# The first-order rigidity transition on a Bethe lattice

## Premises and conventions

**Lattice.** There are $N$ sites, each with $z$ possible bonds, joined as a random graph of uniform coordination $z$. In the limit $N\to\infty$ the surroundings of a randomly chosen site, out to any fixed number of steps, form a tree with probability tending to one. This is the meaning of "Bethe lattice" here. Each possible bond is present independently with probability $p$, so the number of present bonds per site is $zp/2$.

**Mechanics.** Each site has $g$ degrees of freedom, and each present bond imposes one linear constraint on the small displacements of its two ends. The number $F$ of floppy modes is the number of degrees of freedom minus the number of linearly independent constraints, and $f=F/N$ for $N\to\infty$. If $r$ is the number of redundant (linearly dependent) constraints per site, then

$$f=g-\frac{zp}{2}+r,\qquad f\ge 0,\qquad r\ge 0. \tag{1}$$

Both inequalities are statements about the rank of a matrix: it exceeds neither the number of its columns nor the number of its rows.

**Rigid cluster.** There is at most one rigid cluster containing a finite fraction of the sites. A site belonging to it is called *fixed*. The constraints are generic in the following sense:

- A site is fixed when at least $g$ of its present bonds lead to neighbours that are fixed without its help.
- A redundant constraint has both of its ends on the rigid cluster.
- The cluster as a whole has a number of free motions that does not grow with $N$, so these do not contribute to $f$.

**Homogeneous state.** The branches that meet at a site are statistically independent, and at each $p$ the state is described by one number $T$. It is the probability that a given possible bond is present and that the site at its far end is fixed through its other $z-1$ bonds.

The binomial weights are written

$$b^{(n)}_l(T)=\binom{n}{l}T^l(1-T)^{n-l},$$

with $b^{(n)}_l=0$ for $l<0$ or $l>n$.

## The self-consistency equation

The far site is fixed through its other $z-1$ bonds when at least $g$ of them connect it to fixed neighbours. Each does so independently with probability $T$. The probability of this event is

$$Q(T)=\sum_{l=g}^{z-1}b^{(z-1)}_l(T), \tag{2}$$

and the bond itself must be present, which gives

$$T=p\,Q(T). \tag{3}$$

The value $T=0$ solves (3) for every $p$ and describes the floppy phase. The nonzero solutions obey $Q(T)/T=1/p$, so their number follows from the shape of $Q(T)/T$.

Differentiating a binomial weight gives

$$\frac{d}{dT}b^{(n)}_l=n\left(b^{(n-1)}_{l-1}-b^{(n-1)}_l\right). \tag{4}$$

When (4) is summed over $l\ge g$ with $n=z-1$, all terms but one cancel:

$$Q'(T)=(z-1)\binom{z-2}{g-1}T^{g-1}(1-T)^{z-1-g}. \tag{5}$$

### One degree of freedom: continuous onset

Let $g=1$ and $z\ge3$. Then $Q(T)=1-(1-T)^{z-1}$ is strictly concave with $Q(0)=0$, so $Q(T)/T$ falls steadily from $z-1$ at $T\to0$ to $1$ at $T=1$. There is one nonzero solution for $1/(z-1)<p\le 1$ and none below. Expanding to first order in $T$,

$$\frac1p=\frac{Q(T)}{T}=(z-1)-\frac{(z-1)(z-2)}{2}\,T+O(T^2),$$

so that near the threshold

$$T\simeq\frac{2}{(z-1)(z-2)}\left(z-1-\frac1p\right). \tag{6}$$

The nonzero solution grows continuously from zero at $p=1/(z-1)$. That the system follows it is shown below.

### Two or more degrees of freedom: a gap in the solutions

Let $2\le g<z/2$ from here on, unless $g=1$ is named. This implies $z\ge 2g+1$ and hence $g\le z-2$. Define $K(T)=TQ'(T)-Q(T)$, so that

$$\frac{d}{dT}\frac{Q(T)}{T}=\frac{K(T)}{T^2},\qquad K'(T)=TQ''(T).$$

By (5), for $0<T<1$ the sign of $Q''$ is the sign of $(g-1)-(z-2)T$. Thus $K$ starts at $K(0)=0$, rises until $T=(g-1)/(z-2)$, and then falls to $K(1)=Q'(1)-1=-1$. It therefore has one zero $T_s$ in the open interval $(0,1)$, and

$$T_s\,Q'(T_s)=Q(T_s),\qquad p_s=\frac{T_s}{Q(T_s)}. \tag{7}$$

The ratio $Q(T)/T$ rises from $0$ at $T\to0$ to its maximum $1/p_s$ at $T_s$ and then falls to $1$ at $T=1$. Hence $p_s<1$, and there are three cases:

- For $p<p_s$ the solution $T=0$ stands alone.
- At $p=p_s$ a nonzero solution appears at the finite value $T_s$.
- For $p_s<p<1$ there are two nonzero solutions, $T_-(p)<T_s<T_+(p)$.

On the upper branch $p=T/Q(T)$ increases with $T$, since $dp/dT=-K/Q^2>0$ for $T_s<T<1$. So $T_+$ increases with $p$ and reaches $1$ at $p=1$. No nonzero solution approaches zero as $p$ decreases to $p_s$, so a change from $T=0$ to $T_+$ is a jump.

The value $p_s$ is the spinodal, the limit of existence of the rigid solution. A tree whose outer boundary is held rigid reaches that limit. Iterating $T\to pQ(T)$ inward from $T=p$ gives a decreasing sequence, because $Q$ is increasing and $Q\le1$. The sequence converges to the largest solution of (3), which is $T_+$ for $p>p_s$ and zero for $p<p_s$. For the random graph, which has no such boundary, the location of the transition follows from the floppy-mode count.

## Counting the floppy modes

Consider a site $i$ and let $L_i$ be the number of its present bonds that lead to neighbours fixed without the help of $i$. The site is fixed when $L_i\ge g$. The fixed sites together contribute nothing to $f$. Each site that is not fixed contributes $g$ degrees of freedom, and every present bond with at least one end not fixed removes one mode, because such bonds are not redundant.

Take a site $i$ that is not fixed and a neighbour $j$ joined to it by a present bond. Since $i$ is not fixed even with all its bonds, it cannot help to fix $j$. Hence $j$ is fixed exactly when it is fixed without $i$, and $L_i$ is the number of fixed neighbours of $i$. It follows that

$$F=\sum_{i:\,L_i<g}(g-L_i)-B_0, \tag{8}$$

where $B_0$ is the number of present bonds with neither end fixed.

The average of the first term uses the fact that $L_i$ has the distribution $b^{(z)}_l(T)$. For the second, take a present bond and ask whether each end is fixed through its other $z-1$ bonds. Each answer is yes with probability $Q(T)=T/p$, and the two are independent because they concern separate branches. If both answers are no, neither end helps the other, and neither is fixed. Conversely, if neither end is fixed, both answers are no. Therefore $B_0/N=(zp/2)(1-T/p)^2$, and $f=\varphi(T,p)$ with

$$\varphi(T,p)=S(T)-\frac{zp}{2}\left(1-\frac Tp\right)^2,\qquad S(T)=\sum_{l=0}^{g-1}(g-l)\,b^{(z)}_l(T). \tag{9}$$

At $T=0$ this gives $\varphi(0,p)=g-zp/2$, the count with no redundant constraint.

## The count as a free energy

Although (9) was derived at solutions of (3), the function $\varphi(T,p)$ can be examined for all $0\le T\le p$. With (4) and $(x)_+=\max(x,0)$,

$$S'(T)=z\sum_l b^{(z-1)}_l\left[(g-l-1)_+-(g-l)_+\right]=-z\sum_{l=0}^{g-1}b^{(z-1)}_l=-z\,[1-Q(T)].$$

The bracket equals $-1$ for $l<g$ and $0$ otherwise. The second term of (9) has the $T$-derivative $z(1-T/p)$. Adding the two,

$$\frac{\partial\varphi}{\partial T}=z\left[Q(T)-\frac Tp\right],\qquad \frac{\partial\varphi}{\partial p}=-\frac z2\left[1-\left(\frac Tp\right)^2\right]. \tag{10}$$

The self-consistency equation (3) is thus the condition that $\varphi$ be stationary in $T$. Along a branch of solutions, $df/dp$ equals $\partial\varphi/\partial p$. This has a direct meaning: an added bond removes one floppy mode unless both of its ends are already fixed, which has probability $(T/p)^2$.

By (1), the redundancy of a solution is $r=\varphi(T,p)-\varphi(0,p)$. Integrating the first equation of (10),

$$r(T,p)=z\int_0^T\left[Q(t)-\frac tp\right]dt. \tag{11}$$

## Which solution is realised

Four facts settle the choice for $2\le g<z/2$.

**1. The middle solution is excluded.** For $0<t<T_-$ one has $Q(t)/t<1/p$. The integrand in (11) is negative, so $r(T_-,p)<0$, in conflict with (1).

**2. The redundancy of the upper branch changes sign once.** On that branch $1/p=Q(T)/T$. Inserting this in (11) gives a function of $T$ alone,

$$\rho(T)=z\int_0^TQ(t)\,dt-\frac z2\,T\,Q(T),\qquad \rho'(T)=\frac z2\left[Q(T)-TQ'(T)\right]=-\frac z2K(T). \tag{12}$$

Since $K>0$ on $(0,T_s)$ and $K<0$ on $(T_s,1]$, $\rho$ falls from zero to a negative minimum at $T_s$ and then rises. The integral follows from $S'=-z(1-Q)$ and $S(0)=g$:

$$z\int_0^TQ(t)\,dt=S(T)-g+zT.$$

With $S(1)=0$ and $Q(1)=1$ this gives $\rho(1)=z/2-g>0$. So there is one value $T_c$ between $T_s$ and $1$ with $\rho(T_c)=0$:

$$S(T_c)-g+zT_c-\frac z2\,T_c\,Q(T_c)=0,\qquad p_c=\frac{T_c}{Q(T_c)}. \tag{13}$$

Because $p$ increases with $T$ on the upper branch, $p_c>p_s$. For $p_s\le p<p_c$ the upper solution has $r<0$ and is excluded. The realised state for all $p<p_c$ is therefore $T=0$.

**3. The floppy solution is excluded above the Maxwell value.** It has $f=g-zp/2$, which is negative for $p>p_M$, where

$$p_M=\frac{2g}{z}. \tag{14}$$

For $p>p_M$ the state must be $T_+$, provided $p_c<p_M$. To prove this proviso, let $f_+(p)=\varphi(T_+(p),p)$. At $p=1$, $T_+=1$ and (9) gives $f_+(1)=0$. For $p_s<p<1$, (10) gives $df_+/dp=-(z/2)[1-Q(T_+)^2]<0$. Hence $f_+(p)>0$ for $p<1$. Since $g<z/2$ gives $p_M<1$, and since $T_c<1$ gives $p_c<1$, at $p_c$ the two counts agree and

$$g-\frac{zp_c}{2}=f_+(p_c)>0,\qquad\text{so}\qquad p_s<p_c<p_M. \tag{15}$$

**4. Continuity decides the interval between $p_c$ and $p_M$.** Adding one bond changes $F$ by $0$ or $-1$. Raising $p$ to $p'$ adds on average $(z/2)(p'-p)$ bonds per site, so

$$0\le f(p)-f(p')\le\frac z2(p'-p),$$

and $f$ is continuous. Write $f_0(p)=g-zp/2$. For $p_c<p\le1$, $f_+-f_0=r>0$, and the ratio $(f-f_0)/(f_+-f_0)$ is continuous. It can take the values $0$ and $1$ alone, so it is constant. By fact 3 it equals $1$ for $p>p_M$, hence it is $1$ for all $p>p_c$.

The transition therefore lies at $p_c$, where $T$ jumps from $0$ to $T_c$. The count $f$ is continuous there, while its slope jumps:

$$\left.\frac{df}{dp}\right|_{p_c^+}-\left.\frac{df}{dp}\right|_{p_c^-}=\frac z2\left(\frac{T_c}{p_c}\right)^2. \tag{16}$$

In this sense $-\varphi$ acts as a free energy. By (10), for $p_s<p<1$ it has local minima on $0\le T\le p$ at $T=0$ and $T=T_+$, separated by a maximum at $T_-$. The realised state is the lower minimum, and the two are level at $p_c$. By (11), this is an equal-area rule: the areas enclosed between the curve $Q(t)$ and the line $t/p_c$ on either side of $T_-$ are equal.

**The case $g=1$.** Here $Q(t)>t/p$ for $0<t<T$ up to the nonzero solution, so (11) gives $r>0$ as soon as that solution exists. For $z\ge3$, $1/(z-1)<2/z<1$, and $f_0<0$ for $p>2/z$. The continuity argument of fact 4, applied to $1/(z-1)<p\le1$, selects the nonzero solution on that whole interval. The onset (6) is thus the realised transition, and it is continuous.

## Illustration: three degrees of freedom and twelve neighbours

Take $g=3$ and $z=12$, the number of degrees of freedom of a point in three dimensions and the number of nearest neighbours in a face-centred cubic lattice. The results belong to the Bethe lattice with these two numbers. The functions needed are

$$Q(T)=\sum_{l=3}^{11}\binom{11}{l}T^l(1-T)^{11-l},\qquad S(T)=\sum_{l=0}^{2}(3-l)\binom{12}{l}T^l(1-T)^{12-l}.$$

The tangency condition (7) gives $T_s=$ 0.3213 and the spinodal $p_s=$ 0.4347. Equation (13) becomes

$$S(T_c)-3+12\,T_c-6\,T_c\,Q(T_c)=0,$$

with the root $T_c=$ 0.4704, so that $p_c=$ 0.4950. The Maxwell value is $p_M=1/2$. The upper branch has these values at the three points:

| Point | $p$ | $T_+$ | redundancy $r$ of upper branch | $f_0=3-6p$ |
|---|---|---|---|---|
| spinodal | 0.435 | 0.321 | −0.291 | 0.392 |
| transition | 0.495 | 0.470 | 0 | 0.0298 |
| Maxwell value | 0.500 | 0.477 | 0.0271 | 0 |

The negative redundancy at the spinodal excludes the rigid solution there, and the positive one at the Maxwell value shows that the rigid phase already contains redundant bonds at that point.

The plot below shows the counts $f_0$ and $f_+$ of the floppy and the rigid solution against $p$, for $g=3$ and $z=12$. The realised state follows the higher of the two curves, so $f$ is continuous at the crossing $p_c=$ 0.4950 while its slope jumps. The floppy line reaches zero only at the larger value $p_M$.

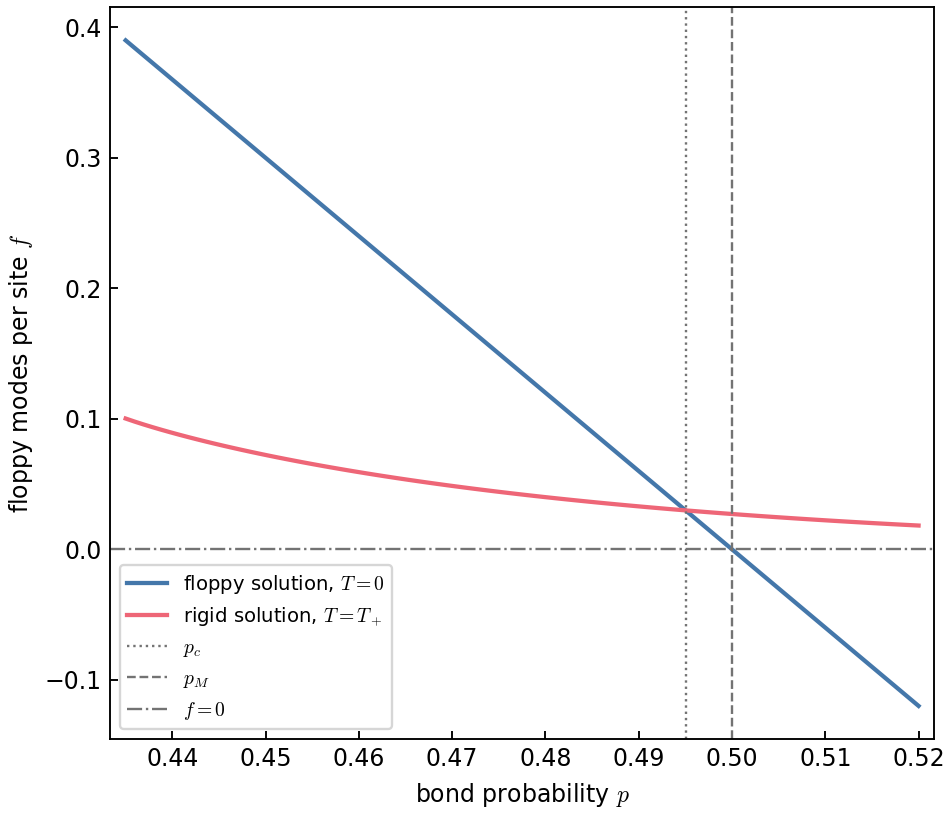

At $p_c$ the fraction of sites on the rigid cluster, $\sum_{l=3}^{12}b^{(12)}_l(T_c)$, jumps from zero to 0.969. The slope $df/dp$ jumps from $-6$ to −0.583. The mean number of present bonds at a site is $12\,p_c=$ 5.940 at the transition, below the Maxwell count of $2g=6$, and 0.0298 floppy modes per site remain there.